# Load-independent fraction of yielded pad asperities

**Task.** A polishing pad carries sharp asperities immediately after diamond conditioning. A flat wafer is pressed onto it. Find the compression at which an asperity begins to yield, and show that the yielded fraction of the contacting asperities does not depend on the applied load. Evaluate the result for a model pad.

## Premises and conventions

1. The wafer is a rigid, frictionless plane. The pad material is isotropic with Young's modulus $E$ and Poisson ratio $\nu$, and $E^*=E/(1-\nu^2)$.
2. Every asperity has a paraboloidal tip of radius $R$. Up to the onset of yield it responds as a linear elastic half-space, with contact radius $a$ small compared with $R$.
3. Tip heights $z\ge 0$ are measured from the lower end of the height distribution, whose probability density is $\phi(z)=e^{-z/s}/s$. The length $s$ is the mean height. There are $n_0$ asperities per nominal area, enough for counts to be replaced by their expected values.
4. The wafer plane lies at height $d\ge 0$. An asperity with $z>d$ is in contact, and its compression is $\delta=z-d$. Asperities do not influence one another, and they carry the whole load.
5. Each asperity is freshly cut and is loaded for the first time, without unloading. Its force $f(\delta)$ therefore depends on its present compression alone.
6. Yield begins when the peak contact pressure reaches $kY_h$, where $Y_h$ is the hardness and $k$ a dimensionless constant. "Yielded" means that this onset has been reached.

## Step 1: pressure and compression of one asperity

Take Hertz's pressure on a circle of radius $a$,
$$p(r)=p_0\sqrt{1-r^2/a^2}.$$
By Boussinesq's solution, a normal point force $dF$ displaces the surface at distance $\rho$ by $dF/(\pi E^*\rho)$. To sum these contributions at a point a distance $r$ from the centre, use polar coordinates $(\rho,\varphi)$ about that point. The area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$, so what remains is the integral of $p$ along each chord through the point, followed by an integral over chord directions $0\le\varphi<\pi$.

A chord at angle $\varphi$ to the radius has half-length $h$ with $h^2=a^2-r^2\sin^2\varphi$. At distance $x$ from its midpoint the pressure is $(p_0/a)\sqrt{h^2-x^2}$. The area of a half-disc gives
$$\int_{-h}^{h}\frac{p_0}{a}\sqrt{h^2-x^2}\,dx=\frac{\pi p_0h^2}{2a}.$$
Hence
$$u(r)=\frac{1}{\pi E^*}\int_0^{\pi}\frac{\pi p_0}{2a}\left(a^2-r^2\sin^2\varphi\right)d\varphi=\frac{\pi p_0}{4E^*a}\left(2a^2-r^2\right).$$

The plane flattens the paraboloid, which requires $u(r)=\delta-r^2/(2R)$ within the contact. Comparing the coefficients of $r^2$ and the constant terms gives
$$p_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{\pi p_0a}{2E^*}=\frac{a^2}{R}.$$
Eliminating $a=\sqrt{R\delta}$,
$$p_0=\frac{2E^*}{\pi}\sqrt{\frac{\delta}{R}}.$$

## Step 2: onset of yield

The peak pressure $p_0$ increases with $\delta$, so it reaches $kY_h$ at one compression $\delta_y$. Setting $p_0=kY_h$ and squaring,
$$\boxed{\delta_y=R\left(\frac{\pi kY_h}{2E^*}\right)^2}$$
An asperity has yielded if and only if $\delta\ge\delta_y$. Since $E^*$, $Y_h$, $k$ and $R$ are common to all asperities, so is $\delta_y$.

## Step 3: counting the asperities

The number of contacts per nominal area is
$$N=n_0\int_d^\infty\frac{e^{-z/s}}{s}\,dz=n_0e^{-d/s}.$$
A yielded asperity has $z\ge d+\delta_y$, so the number of yielded contacts is
$$N_y=n_0\int_{d+\delta_y}^\infty\frac{e^{-z/s}}{s}\,dz=n_0e^{-(d+\delta_y)/s}.$$
Dividing,
$$\boxed{\Phi_y=\frac{N_y}{N}=e^{-\delta_y/s}=\exp\!\left[-\frac{R}{s}\left(\frac{\pi kY_h}{2E^*}\right)^2\right]}$$
The separation $d$ has cancelled.

## Step 4: the role of the load

The nominal pressure $P$ is the sum of the asperity forces per nominal area. With $z=d+\delta$,
$$P=n_0\int_0^\infty f(\delta)\,\frac{e^{-(d+\delta)/s}}{s}\,d\delta=NJ,\qquad J=\frac1s\int_0^\infty f(\delta)e^{-\delta/s}\,d\delta.$$
Here $J$ is the mean force per contact. It does not contain $d$, whatever the force law beyond yield, provided $J$ is positive and finite. Raising $P$ therefore raises $N=P/J$ and $N_y=\Phi_yP/J$ in the same proportion, and their ratio stays fixed.

The condition $d\ge0$ means $N\le n_0$, or $P\le n_0J$. This is the load range of the result.

For fixed $k$, $Y_h$, $E^*$ and $s$, a smaller tip radius lowers $\delta_y$ and raises $\Phi_y$. Sharp tips thus have a larger yielded fraction than blunt ones, at every load in this range.

## Step 5: a force law for the illustration

The fraction $\Phi_y$ needs no force law beyond yield, but the contact density does. Integrating Hertz's pressure over the contact gives, for $\delta\le\delta_y$,
$$f=\frac{2\pi a^2p_0}{3}=\frac43E^*\sqrt R\,\delta^{3/2},\qquad f'=2E^*\sqrt{R\delta}.$$
For $\delta>\delta_y$, assume that the force continues along the tangent at yield, so that $f'=2E^*\sqrt{R\delta_y}$.

Integrate $J$ by parts. The boundary terms vanish because $f(0)=0$ and $f$ grows linearly at large $\delta$:
$$J=\int_0^\infty f'e^{-\delta/s}d\delta=2E^*\sqrt R\left[\int_0^{\delta_y}\sqrt\delta\,e^{-\delta/s}d\delta+s\sqrt{\delta_y}\,e^{-\delta_y/s}\right].$$
A second integration by parts gives
$$\int_0^{\delta_y}\sqrt\delta\,e^{-\delta/s}d\delta=-s\sqrt{\delta_y}\,e^{-\delta_y/s}+\frac s2\int_0^{\delta_y}\frac{e^{-\delta/s}}{\sqrt\delta}\,d\delta.$$
The first term cancels the last term in the bracket. With $\delta=sv^2$, the remaining integral is $\sqrt{\pi s}\,\operatorname{erf}\sqrt{\delta_y/s}$. Therefore
$$J=\sqrt\pi\,E^*\sqrt R\,s^{3/2}\operatorname{erf}\sqrt{\frac{\delta_y}{s}}.$$

## Numerical illustration: a freshly conditioned model pad

All pad parameters are assumed: $E=$ 100 MPa, $\nu=$ 0.3, $Y_h=$ 20 MPa, $k=$ 0.6, $R=$ 10 µm, $s=$ 2 µm and $n_0=$ 200 mm$^{-2}$. The results belong to this model pad.

The contact modulus is $E^*=$ 110 MPa. At the onset of yield,
$$\frac{a_y}{R}=\frac{\pi kY_h}{2E^*}=0.172,\qquad \delta_y=0.294\ \text{µm},\qquad \frac{\delta_y}{s}=0.147.$$
The yielded fraction is
$$\Phi_y=e^{-\delta_y/s}=0.863.$$

The mean force per contact is $J=$ 7.19 × 10⁻⁴ N, and the load range extends to $n_0J=$ 144 kPa. Two applied pressures within this range give:

| $P$ (kPa) | $d$ (µm) | $N$ (mm$^{-2}$) | $N_y$ (mm$^{-2}$) | $N_y/N$ |
|---:|---:|---:|---:|---:|
| 20 | 3.94 | 27.8 | 24.0 | 0.863 |
| 40 | 2.56 | 55.7 | 48.0 | 0.863 |

Doubling the pressure doubles both the contacts and the yielded contacts. The yielded fraction remains 0.863.

The yielded fraction $\Phi_y$ is plotted against the tip radius $R$ for three mean heights $s$, with $E$, $\nu$, $Y_h$ and $k$ held at the values of the model pad. It falls as the tips become blunter, and it falls more slowly when $s$ is larger. Since $\Phi_y$ does not contain the load, the same curves hold at every pressure $P\le n_0J$.

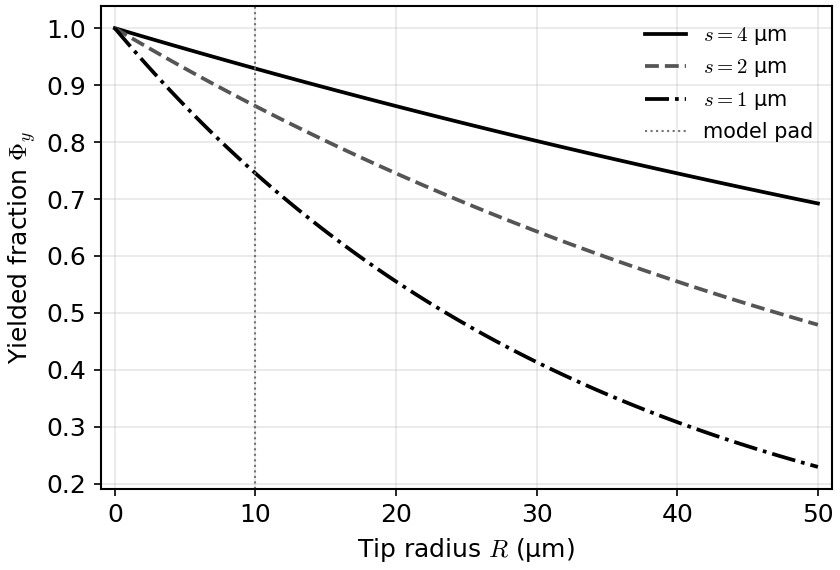

